\section*{Question: Which rectangular fin carries the most heat for a given amount of metal?}

I want to cool a light portable device with a thin, straight fin of magnesium alloy. My weight budget fixes the amount of metal and the housing fixes the width of the fin, so the product of its length $L$ and its thickness $t$ is given. I can spend the metal on a long, thin fin or on a short, thick one. If I treat the heat transfer coefficient as a constant and ignore the heat leaving the tip, which choice carries the most heat? Should I aim for the highest fin efficiency? I would like a full derivation, with a proof that the answer is a maximum, and I would like to know how much I lose if I miss the best thickness.

\section*{Answer}

For a thin fin with an adiabatic tip, constant conductivity $k$ and constant heat transfer coefficient $h$, the heat flow at fixed $Lt$ is greatest when the dimensionless length $b=L\sqrt{2h/(kt)}$ satisfies $\sinh 2b=6b$. The positive root is $b=1.419$, and the fin efficiency there is $0.627$. To derive this, we find the heat flow of a fin of any length and thickness, use the constraint to reduce it to a function of $b$, and locate the maximum of that function.

\subsection*{1. Premises and notation}

The fin is a rectangular plate standing on a wall. The coordinate $x$ runs from the base, $x=0$, to the tip, $x=L$. The thickness is $t$, and the width, measured along the wall, is $w$. The \emph{profile area} is $A=Lt$. A fin of density $\rho$ has the mass $M=\rho wA$, so at a given width a given amount of metal means a given $A$. The premises are these.

\begin{enumerate}
\item The state is steady, no heat is generated in the fin, and conduction obeys Fourier's law with a constant, isotropic conductivity $k$.
\item The base is held at a uniform temperature $T_b$ and the air at a uniform temperature $T_a<T_b$. Both are the same for all the fins compared.
\item Each of the two large faces loses the heat $h(T-T_a)$ per unit area and time, where $T$ is the local temperature of the face. The coefficient $h$ describes the whole loss from the faces. It is the same at every point and for all the fins compared.
\item No heat crosses the tip or the two narrow side edges.
\item The fin is thin, in the sense that its temperature is treated as uniform across the thickness. Section 9 drops this premise and bounds the error it causes.
\item The width $w$ and the area $A$ are fixed, and $L$ and $t$ may take any positive values whose product is $A$.
\end{enumerate}

We write $\theta(x)=T(x)-T_a$ for the excess temperature and $\theta_0=T_b-T_a>0$ for its value at the base. The heat flow $Q$ is counted positive from the wall into the fin, and $q=Q/w$ is the heat flow per unit width. A prime denotes $d/dx$, and a star marks a value at the optimum.

\subsection*{2. The temperature along the fin}

By Fourier's law, the heat conducted towards the tip through the cross-section $wt$ at position $x$ is $-kwt\,\theta'(x)$. Take the slice between $x$ and $x+dx$. It exposes the area $2w\,dx$ to the air, the factor 2 counting the two faces. In the steady state the heat conducted in equals the heat conducted out plus the heat lost to the air:
\begin{equation}
-kwt\,\theta'(x)=-kwt\,\theta'(x+dx)+2hw\,\theta(x)\,dx .
\end{equation}
Dividing by $kwt\,dx$ and letting $dx\to0$ gives the fin equation,
\begin{equation}\label{eq:fin}
\theta''=m^2\theta,\qquad m=\sqrt{\frac{2h}{kt}} .
\end{equation}
Premises 2 and 4 supply the boundary conditions
\begin{equation}
\theta(0)=\theta_0,\qquad \theta'(L)=0 .
\end{equation}
Equation \eqref{eq:fin} is linear and of second order, so its general solution is a combination of two independent solutions. We centre them on the tip:
\begin{equation}
\theta(x)=C_1\cosh m(L-x)+C_2\sinh m(L-x).
\end{equation}
The slope at the tip is $-mC_2$, so the adiabatic condition requires $C_2=0$. The condition at the base then gives $C_1=\theta_0/\cosh mL$. Hence
\begin{equation}\label{eq:profile}
\theta(x)=\theta_0\,\frac{\cosh m(L-x)}{\cosh b},\qquad
b=mL=L\sqrt{\frac{2h}{kt}} .
\end{equation}
The number $b$ is the length of the fin in units of $1/m$. The excess temperature falls steadily from $\theta_0$ at the base to $\theta_0/\cosh b$ at the tip.

\subsection*{3. Heat flow and efficiency}

The heat that the fin takes from the wall is the heat conducted through its base. Differentiating \eqref{eq:profile} at $x=0$, and using $ktm=\sqrt{2hkt}$, we get
\begin{equation}\label{eq:q}
q=-kt\,\theta'(0)=\theta_0\sqrt{2hkt}\,\tanh b .
\end{equation}
The same heat has to leave through the faces. Integrating the loss over both of them gives
\begin{equation}
\int_0^L 2h\,\theta\,dx=\frac{2h\theta_0}{m}\,\frac{\sinh b}{\cosh b},
\end{equation}
which agrees with \eqref{eq:q} because $2h/m=\sqrt{2hkt}$.

The \emph{fin efficiency} $\eta$ is defined as the ratio of $q$ to the heat $2hL\theta_0$ that the faces would lose if they were at the base temperature throughout:
\begin{equation}\label{eq:eta}
\eta=\frac{q}{2hL\theta_0}=\frac{\tanh b}{b}.
\end{equation}
By the integral above, $\eta$ is also the mean of $\theta/\theta_0$ along the fin. It tends to 1 as $b\to0$, and its derivative is
\begin{equation}\label{eq:deta}
\frac{d\eta}{db}=\frac{2b-\sinh 2b}{2b^2\cosh^2 b}<0 ,
\end{equation}
where the sign follows from $\sinh z>z$ for $z>0$. The efficiency therefore decreases as $b$ grows, and it has no maximum at any positive $b$.

\subsection*{4. Fixing the amount of metal}

Substituting $L=A/t$ into the definition of $b$ gives
\begin{equation}\label{eq:bt}
b=A\sqrt{\frac{2h}{k}}\;t^{-3/2}.
\end{equation}
As $t$ runs from zero to infinity, $b$ falls monotonically from infinity to zero. Each fin of area $A$ thus corresponds to one positive value of $b$, and each positive $b$ to one fin, so we may use $b$ as the design variable. Solving \eqref{eq:bt} for $t$, and then using $L=A/t$, we find
\begin{equation}\label{eq:tL}
t=\left(\frac{2hA^2}{kb^2}\right)^{1/3},\qquad
L=\left(\frac{kAb^2}{2h}\right)^{1/3}.
\end{equation}
With this thickness, the square root in \eqref{eq:q} becomes
\begin{equation}
\sqrt{2hkt}=(2hk)^{1/2}\left(\frac{2hA^2}{k}\right)^{1/6}b^{-1/3}
=(4h^2kA)^{1/3}\,b^{-1/3}.
\end{equation}
The heat flow at fixed profile area is therefore
\begin{equation}\label{eq:qf}
q=\theta_0\,(4h^2kA)^{1/3}f(b),\qquad f(b)=\frac{\tanh b}{b^{1/3}} .
\end{equation}
Everything in front of $f$ is held fixed by the premises. The problem is reduced to maximising $f$, a function that contains no parameter. The best value of $b$ is consequently independent of the metal, of $h$, of $A$ and of $\theta_0$.

The two extremes show why there is a best shape. Since $\tanh b<b$, we have $f<b^{2/3}$, which vanishes as $b\to0$: a short, thick fin stays close to the base temperature but has too little surface. Since $\tanh b<1$, we also have $f<b^{-1/3}$, which vanishes as $b\to\infty$: a long, thin fin has much surface but too small a cross-section to feed it. The first limit also settles the question about efficiency. Driving $\eta$ towards 1 at fixed $A$ means driving $b$ to zero, and with it the heat flow.

\subsection*{5. The maximum}

Because $f$ is positive, it has its maximum where $\ln f=\ln\tanh b-\tfrac13\ln b$ does. The derivative of the first term is
\begin{equation}
\frac{d}{db}\ln\tanh b=\frac{1}{\sinh b\,\cosh b}=\frac{2}{\sinh 2b}.
\end{equation}
Multiplying by $b$ and including the second term, we obtain
\begin{equation}\label{eq:slope}
\frac{d\ln f}{d\ln b}=s(b)-\frac13,\qquad s(b)=\frac{2b}{\sinh 2b}.
\end{equation}
The slope vanishes where $s=1/3$, that is, where
\begin{equation}\label{eq:opt}
\boxed{\;\sinh 2b=6b\;}
\end{equation}
with $b>0$. To see that there is one such root and that it is the global maximum, expand the reciprocal of $s$ in its power series, which converges for every $b$:
\begin{equation}
\frac{1}{s(b)}=\frac{\sinh 2b}{2b}=\sum_{n=0}^{\infty}\frac{(2b)^{2n}}{(2n+1)!}.
\end{equation}
The first term is 1, and each further term is positive and grows without bound as $b$ increases. So $1/s$ rises strictly from 1 to infinity, and $s$ falls strictly from 1 to 0. Being continuous, $s$ passes through $1/3$ at a single point $b_*$. By \eqref{eq:slope}, $f$ increases for all $b<b_*$ and decreases for all $b>b_*$. Thus $b_*$ gives the greatest heat flow among all the fins of area $A$.

To compute the root, rewrite \eqref{eq:opt} as the iteration
\begin{equation}
b_{n+1}=\tfrac12\operatorname{arsinh}(6b_n).
\end{equation}
The right side is an increasing function of $b_n$. Since $\sinh 2b<6b$ at $b=1$ and $\sinh 2b>6b$ at $b=2$, it maps the interval from 1 to 2 into itself. Its derivative there, $3/\sqrt{1+(6b_n)^2}$, is less than $1/2$, so the iteration converges by the contraction mapping theorem. From $b_0=3/2$ the first three iterates are $1.447$, $1.429$ and $1.423$. The limit, and the efficiency that follows from \eqref{eq:eta}, are
\begin{equation}\label{eq:bstar}
b_*=1.4192,\qquad \eta_*=\frac{\tanh b_*}{b_*}=0.6267.
\end{equation}

The optimum also fixes the temperature of the tip. Equation \eqref{eq:opt} can be written as $\sinh b_*\cosh b_*=3b_*$, and division by $b_*\cosh^2b_*$ turns it into $\eta_*=3/\cosh^2b_*$. With \eqref{eq:profile} this gives
\begin{equation}\label{eq:tip}
\frac{\theta(L)}{\theta_0}=\frac{1}{\cosh b_*}=\sqrt{\frac{\eta_*}{3}}=0.457.
\end{equation}
Since $1/\cosh b$ decreases with $b$, a fin whose tip keeps a larger fraction of the base excess temperature is too short and thick for its amount of metal. A fin whose tip keeps a smaller fraction is too long and thin.

\subsection*{6. Dimensions and heat flow of the best fin}

Putting $b=b_*$ into \eqref{eq:tL} gives the best thickness and length:
\begin{equation}\label{eq:tstar}
t_*=\left(\frac{2}{b_*^2}\right)^{1/3}\left(\frac{hA^2}{k}\right)^{1/3}
=0.9976\left(\frac{hA^2}{k}\right)^{1/3},
\end{equation}
\begin{equation}\label{eq:Lstar}
L_*=\left(\frac{b_*^2}{2}\right)^{1/3}\left(\frac{kA}{h}\right)^{1/3}
=1.002\left(\frac{kA}{h}\right)^{1/3}.
\end{equation}
Their product is $A$, as required. A better conductor calls for a longer, thinner fin, and a larger $h$ calls for a shorter, thicker one. With $f(b_*)=0.7915$, equation \eqref{eq:qf} gives the greatest heat flow,
\begin{equation}\label{eq:qstar}
q_*=C\,\theta_0\,(h^2kA)^{1/3},\qquad C=4^{1/3}f(b_*)=1.256.
\end{equation}

Three consequences follow. First, the same shape solves the inverse problem of carrying a prescribed heat flow $q$ with the least metal. Any fin of area $A$ obeys $q\le C\theta_0(h^2kA)^{1/3}$, with equality at $b=b_*$. Cubing this inequality shows that the least area is
\begin{equation}\label{eq:Amin}
A_{\min}=\frac{1}{C^3h^2k}\left(\frac{q}{\theta_0}\right)^3 .
\end{equation}
Doubling the heat flow of one best fin therefore takes eight times the metal, with twice the length and four times the thickness.

Second, in terms of the mass $M=\rho wA$, the total heat flow $Q_*=wq_*$ is
\begin{equation}\label{eq:mass}
Q_*=C\,\theta_0\left(h^2w^2M\,\frac{k}{\rho}\right)^{1/3}.
\end{equation}
At equal mass, width and $h$, metals are ranked by the ratio $k/\rho$, each being given its own best shape. At equal volume they are ranked by $k$. In both cases the heat flow grows as the cube root of the ranking quantity.

Third, suppose the metal is divided equally among $N$ fins of width $w$, each with the best shape for its area $A/N$. Provided that every fin still has the same $h$ and the same base and air temperatures, the total heat flow is $N\cdot N^{-1/3}=N^{2/3}$ times that of the single fin.

\subsection*{7. What the condition means}

Release the constraint for a moment and regard \eqref{eq:q} as a function of independent variables $L$ and $t$. The length enters through $b\propto L$. The thickness enters through the prefactor $t^{1/2}$ and through $b\propto t^{-1/2}$. Since $d\ln\tanh b/d\ln b=s$, the chain rule gives
\begin{equation}\label{eq:partial}
\frac{\partial\ln q}{\partial\ln L}=s,\qquad
\frac{\partial\ln q}{\partial\ln t}=\frac{1-s}{2}.
\end{equation}
Now add a small amount of metal $dA$. If it goes into length, then $dL/L=dA/A$, and the heat flow rises by $qs\,dA/A$. If it goes into thickness, then $dt/t=dA/A$, and the heat flow rises by $\tfrac12 q(1-s)\,dA/A$.

For $s>1/3$ the first gain is the larger, so it pays to move metal from thickness into length. For $s<1/3$ it pays to move it the other way. The gains are equal at $s=1/3$, which is \eqref{eq:opt}. The best fin is thus the one for which a little extra metal is worth the same in either place. Both derivatives in \eqref{eq:partial} then equal $1/3$, in agreement with the law $q_*\propto A^{1/3}$ in \eqref{eq:qstar}.

\subsection*{8. The cost of missing the best thickness}

Let the thickness be $t=rt_*$ and the length $L=L_*/r$, so that the area is still $A$. By \eqref{eq:bt}, $b=b_*r^{-3/2}$. Equation \eqref{eq:q} then gives
\begin{equation}\label{eq:ratio}
\frac{q}{q_*}=\sqrt r\;\frac{\tanh\left(b_*r^{-3/2}\right)}{\tanh b_*}.
\end{equation}
This ratio contains no property of the metal or of the air. Together with \eqref{eq:eta} it yields the following values.

\begin{center}
\begin{tabular}{cccc}
$r=t/t_*$ & $b$ & $\eta$ & $q/q_*$ \\
\hline
$1/2$ & 4.014 & 0.249 & 0.794 \\
$2/3$ & 2.607 & 0.379 & 0.908 \\
$1$ & 1.419 & 0.627 & 1 \\
$3/2$ & 0.773 & 0.839 & 0.893 \\
$2$ & 0.502 & 0.924 & 0.737 \\
\end{tabular}
\end{center}

The efficiency rises from each row to the next, as \eqref{eq:deta} requires, while the heat flow passes through its maximum.

The relative thickness $r$ is varied over a wider range in the figure, which shows $q/q_*$ and $\eta$ at fixed $A$, $k$, $h$ and $\theta_0$. The heat flow peaks at $r=1$, where the efficiency is only $\eta_*=0.627$. A thicker, shorter fin brings the efficiency towards 1 but carries ever less heat.

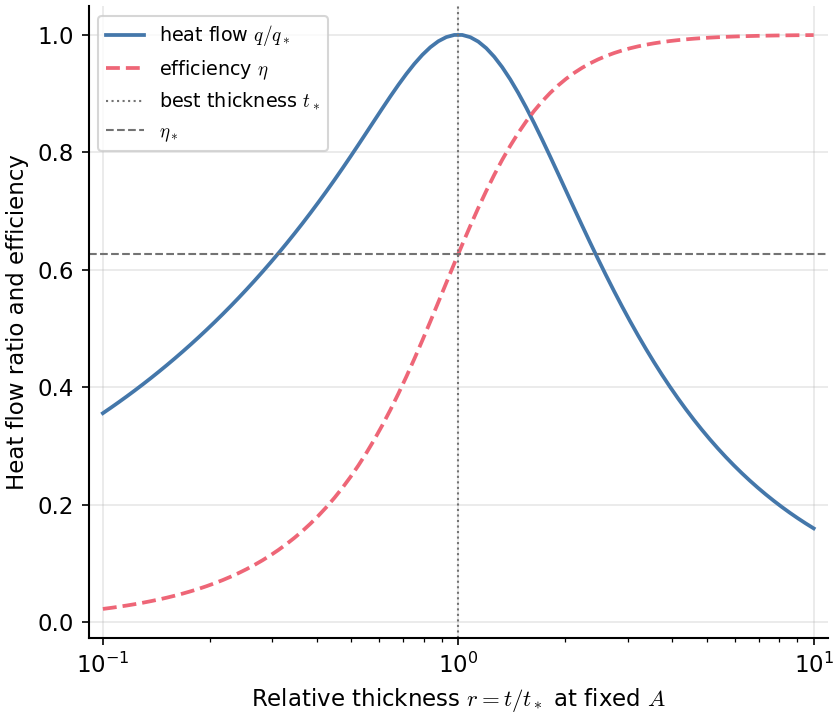

To find the shape of the peak, note that $d\ln t=d\ln r$ and $d\ln L=-d\ln r$ along the constraint. Equation \eqref{eq:partial} then gives $d\ln q/d\ln r=(1-3s)/2$. We differentiate once more, using $ds/d\ln b=s(1-2b\coth2b)$ and $d\ln b/d\ln r=-3/2$:
\begin{equation}
\frac{d^2\ln q}{d(\ln r)^2}=\frac{9}{4}\,s\,(1-2b\coth 2b).
\end{equation}
At the optimum $s=1/3$, and \eqref{eq:opt} gives $\cosh2b_*=\sqrt{1+(6b_*)^2}$, so that $2b_*\coth2b_*=\tfrac13\sqrt{1+(6b_*)^2}$. The first derivative vanishes there, and Taylor's theorem gives, to second order in $\ln r$,
\begin{equation}
\ln\frac{q}{q_*}\simeq-\kappa\,(\ln r)^2,\qquad
\kappa=\frac{\sqrt{1+(6b_*)^2}-3}{8}=0.697.
\end{equation}
A small error in thickness thus causes a loss of second order. Solving \eqref{eq:ratio} itself for $r$ shows that the heat flow stays within one per cent of its maximum for $r$ between $0.885$ and $1.127$.

\subsection*{9. A bound on the error of the thin-fin premise}

Drop premise 5 and keep the others. The excess temperature is now a function $\Theta(x,y)$ on the rectangle $0\le x\le L$, $|y|\le t/2$, where it satisfies Laplace's equation. It equals $\theta_0$ on the base and has zero normal derivative at the tip. On the faces it obeys $-k\,\partial_n\Theta=h\Theta$, with $n$ the outward normal. Call its heat flow per unit width $q_2$. The symbols $\theta$ and $q$ keep the meanings they have in \eqref{eq:profile} and \eqref{eq:q}.

For two functions $u$ and $v$ on the rectangle, define
\begin{equation}
\langle u,v\rangle=\iint k\,\nabla u\cdot\nabla v\,dx\,dy+\int_{\mathrm{faces}}h\,uv\,dx ,
\end{equation}
where the last integral runs over both faces. This form is symmetric, and $\langle u,u\rangle\ge0$. Let $v$ equal $\theta_0$ on the base, and apply Green's identity to the area integral in $\langle\Theta,v\rangle$. The base contributes $\theta_0q_2$, the tip contributes nothing, and the contribution of the faces cancels the last integral. Both $\Theta$ and $\theta$ qualify as $v$, so
\begin{equation}
\langle\Theta,\Theta\rangle=\langle\Theta,\theta\rangle=\theta_0q_2 .
\end{equation}
For the one-dimensional solution, \eqref{eq:fin} gives $kt\,\theta'^2+2h\theta^2=kt\,(\theta\theta')'$, and hence
\begin{equation}\label{eq:energy}
\langle\theta,\theta\rangle=\int_0^L\left(kt\,\theta'^2+2h\theta^2\right)dx=\theta_0q .
\end{equation}
Expanding $\langle\theta-\Theta,\theta-\Theta\rangle\ge0$ now gives $\theta_0(q-q_2)\ge0$. So $q$ is an upper bound on $q_2$.

For a lower bound, introduce the vector field
\begin{equation}
\mathbf j=\left(-k\theta',\;\frac{2hy}{t}\,\theta\right).
\end{equation}
Its divergence vanishes by \eqref{eq:fin}. Its outward normal component is $h\theta$ on the faces and zero at the tip, and its total inflow through the base is $q$. The divergence theorem, applied to $\Theta\,\mathbf j$, therefore gives
\begin{equation}
\theta_0q=-\iint\mathbf j\cdot\nabla\Theta\,dx\,dy+\int_{\mathrm{faces}}h\,\theta\,\Theta\,dx .
\end{equation}
The Cauchy--Schwarz inequality bounds the square of the right side by $\langle\Theta,\Theta\rangle D$, where
\begin{equation}
D=\iint\frac{|\mathbf j|^2}{k}\,dx\,dy+\int_{\mathrm{faces}}h\theta^2\,dx
=\theta_0q+\frac{\mathrm{Bi}}{3}\int_0^L2h\theta^2\,dx .
\end{equation}
Here we used \eqref{eq:energy} and $\int y^2\,dy=t^3/12$, and we defined the Biot number on the half-thickness, $\mathrm{Bi}=ht/(2k)$. By \eqref{eq:energy} the last integral is at most $\theta_0q$, so $D\le(1+\mathrm{Bi}/3)\,\theta_0q$. Combining this with $(\theta_0q)^2\le\theta_0q_2D$ and with the upper bound, we arrive at
\begin{equation}\label{eq:bounds}
\frac{q}{1+\mathrm{Bi}/3}\le q_2\le q .
\end{equation}

This carries the optimum over to two dimensions. Every rectangular fin of area $A$ has $q_2\le q\le q_*$. The fin with dimensions $t_*$ and $L_*$ has $q_2\ge q_*/(1+\mathrm{Bi}_*/3)$, where $\mathrm{Bi}_*=ht_*/(2k)$. Under the remaining premises, no rectangular fin of the same area can therefore exceed its heat flow by more than the factor $1+\mathrm{Bi}_*/3$.

\subsection*{10. Numerical illustration}

Take a model magnesium alloy with an assumed conductivity $k=70$ W/(m\,K) and an assumed density $\rho=1800$ kg/m$^3$, cooled by an air stream with an assumed coefficient $h=50$ W/(K\,m$^2$). The results below belong to this model. Let the housing allow a width $w=30$ mm and the weight budget a profile area $A=8$ mm$^2$, which makes the mass of the fin 0.432 g. The base is at $T_b=330$ K and the air at $T_a=300$ K, so $\theta_0=30$ K.

Equations \eqref{eq:tstar} and \eqref{eq:Lstar} give
\begin{equation}
t_*=0.357\ \mathrm{mm},\qquad L_*=22.4\ \mathrm{mm},
\end{equation}
and \eqref{eq:qstar}, or equally \eqref{eq:mass}, gives
\begin{equation}
Q_*=wq_*=1.26\ \mathrm{W}.
\end{equation}
The thermal resistance from base to air is $\theta_0/Q_*=23.7$ K/W. Faces at the base temperature throughout would lose $2hwL_*\theta_0=2.02$ W, and $Q_*$ is the fraction $\eta_*=0.627$ of that. By \eqref{eq:tip}, the tip is 13.7 K warmer than the air.

The Biot number is $\mathrm{Bi}_*=1.27 \times 10^{-4}$. By \eqref{eq:bounds}, the temperature variation across the thickness lowers the heat flow by at most 0.0042 per cent. By Section 8, any thickness from 0.316 mm to 0.402 mm, with the length adjusted to keep the mass, delivers $Q_*$ to within one per cent.

For comparison, form the same metal into a fin 1 mm thick and 8.0 mm long. It has $b=0.302$ and the higher efficiency $\eta=0.971$, yet by \eqref{eq:q} it carries 0.699 W. By \eqref{eq:Amin}, a fin of the best shape would carry that heat with 0.073 g of alloy in place of 0.432 g. With the full 0.432 g, the best fin carries 1.26 W, which is 1.81 times the heat flow of the thick one.